**Charge and energy for writing a metal filament**

An electrochemical metallisation cell is written by oxidising metal at the anode, driving the ions through the oxide and reducing them to a filament. Let the filament be a solid cylinder of radius r and length L, with volume Ω per metal atom. It holds N = πr²L/Ω atoms. Reducing one ion M^(z+) takes z electrons, so the filament requires the ionic charge

Q = zeπr²L/Ω,

where e > 0 and charges are counted as magnitudes. The channel contains no metal at the start. Any ion reduced outside the cylinder adds to the charge, which makes Q a lower bound.

The source supplies ionic and electronic current in the same direction at constant voltage V > 0. Let f be the ionic fraction of the total charge passed until the filament is complete, when the write ends. If every reduced ion joins the cylinder, the total charge is Q/f and the source delivers

W = V∫I dt = VQ/f.

Since f ≤ 1, W is at least VQ at the given voltage. The charge stored on the electrode capacitance is left out of this account.

**Reference cell**

Take a silver filament with r = 1 nm through L = 10 nm of SiO₂, written with Ag⁺ (z = 1) at V₀ = 1 V. The atomic volume Ω = 0.017 nm³ and the ionic fraction f₀ = 0.2 are assumed, so the charges and energies below belong to this model cell. It needs

N = 1850 atoms,
Q₀ = 2.96 × 10⁻¹⁶ C,
V₀Q₀ = 2.96 × 10⁻¹⁶ J as the floor at f = 1,
W₀ = 1.48 × 10⁻¹⁵ J at f = f₀.

**Question**

How do Q and W respond to each of these changes, made separately from the reference cell?

(a) The radius becomes 1.2 nm or 0.8 nm, with V and f held.
(b) The oxide is thinned to 7 nm, with V/L and f held.
(c) The electronic leakage current doubles at every instant, with the ionic current and V unchanged.
(d) The voltage rises to 1.1 V, 2 V or 3 V, with the geometry held.

For (d), assume that the ionic current is proportional to exp(V/Vᵢ), with an assumed Vᵢ = 0.2 V, and that the leakage is proportional to V. Both currents share the same time dependence during a write, so their ratio depends on V and not on time.

**Prediction by reasoning**

(a) Charge follows the number of atoms, and this follows the cross-section. A small relative change x in radius therefore changes Q and W by about 2x. The quadratic term x² is positive for either sign of x, so widening adds more energy than equal narrowing saves.

(b) A shorter filament needs fewer atoms. Holding V/L also lowers the voltage in proportion to L, so each unit of charge costs less. Q falls as L, while W falls as L².

(c) The filament is the same, so Q does not change. The ions arrive in the same time, during which twice the leakage charge flows. W rises, but by less than a factor of 2, because the ionic part of the bill stays fixed.

(d) Q is again fixed, but two effects compete in W. A higher voltage makes each unit of charge dearer. It also raises the ionic current faster than the leakage when V > Vᵢ, so less leakage charge accompanies each ion. Leakage carries 80 % of the reference charge, which gives the second effect a large weight. At high voltage little leakage remains to be saved, and the bound W ≥ VQ forces the energy up again. The energy should first fall and then rise.

**Calculation**

(a) With V, f and L held, W/W₀ = (r/r₀)², where r₀ is the reference radius. Widening to 1.2 nm raises both Q and W by 44 %. Narrowing to 0.8 nm lowers both by 36 %.

(b) The voltage becomes 0.700 V. The charge falls by 30 %, and the energy falls by 51 %.

(c) Let the leakage be multiplied by m. The ionic share f₀ of the original charge is unchanged and the remaining share 1 − f₀ is multiplied by m, so

W/W₀ = f₀ + m(1 − f₀).

For m = 2 this is 2 − f₀ = 1.80. For m = 0 it is f₀, which returns the energy to the floor V₀Q₀.

(d) Let ρ be the ratio of leakage charge to ionic charge. Then f = 1/(1 + ρ), and the assumed current laws give

ρ(V) = ρ₀(V/V₀) exp[−(V − V₀)/Vᵢ], with ρ₀ = 1/f₀ − 1,
W(V) = Q₀V[1 + ρ(V)].

The logarithmic derivative of ρ is d ln ρ/d ln V = 1 − V/Vᵢ. Since ρ/(1 + ρ) = 1 − f, the energy responds as

d ln W/d ln V = 1 + (1 − f)(1 − V/Vᵢ).

The leading 1 is the price of charge, and the second term is the change in leakage. At V₀ the sum is −2.20, so the energy falls as the voltage rises. For the step to 1.1 V, this slope predicts a fall of 22 %. The full expression gives 19.3 %.

The larger steps require the full expression. Its slope is negative when

ρ(V)(V/Vᵢ − 2) > 1.

With u = V/Vᵢ, the left side is proportional to u(u − 2)e^(−u), whose derivative is −(u² − 4u + 2)e^(−u). It decreases for u > 2 + √2. The reference cell has u = 5, beyond this point, and its left side equals 12. As V rises, the left side tends to zero and passes through 1 once. The energy therefore has one minimum above V₀, at V = 1.78 V, where W = 6.03 × 10⁻¹⁶ J. Beyond that voltage the energy rises.

The relative write energy W/W₀ is plotted against V for the reference geometry, with f₀ = 0.2 at V₀ and Vᵢ = 0.2 V, together with the floor VQ₀/W₀. The energy falls steeply towards the floor, passes through its minimum at the marked voltage and then rises, almost merging with the floor by 3 V.

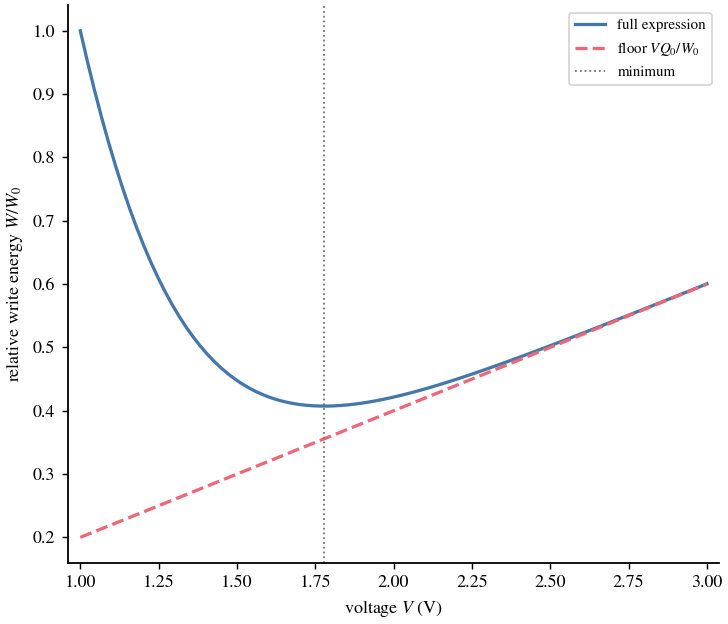

**Results**

Change | Q/Q₀ | W/W₀ | W (J)
r = 1.2 nm | 1.44 | 1.44 | 2.13 × 10⁻¹⁵
r = 0.8 nm | 0.640 | 0.640 | 9.47 × 10⁻¹⁶
L = 7 nm, same V/L | 0.700 | 0.490 | 7.25 × 10⁻¹⁶
Leakage doubled | 1 | 1.80 | 2.66 × 10⁻¹⁵
V = 1.1 V | 1 | 0.807 | 1.19 × 10⁻¹⁵
V = 2 V | 1 | 0.422 | 6.24 × 10⁻¹⁶
V = 3 V | 1 | 0.600 | 8.89 × 10⁻¹⁶

The step from 2 V to 3 V raises the energy, although both writes cost less than the reference write. The floor VQ rises with voltage throughout, while the energy drawn first falls because f increases. A prediction for a voltage change therefore has to state how f responds: at fixed f the energy would be proportional to V, and the sign of the first step would be reversed.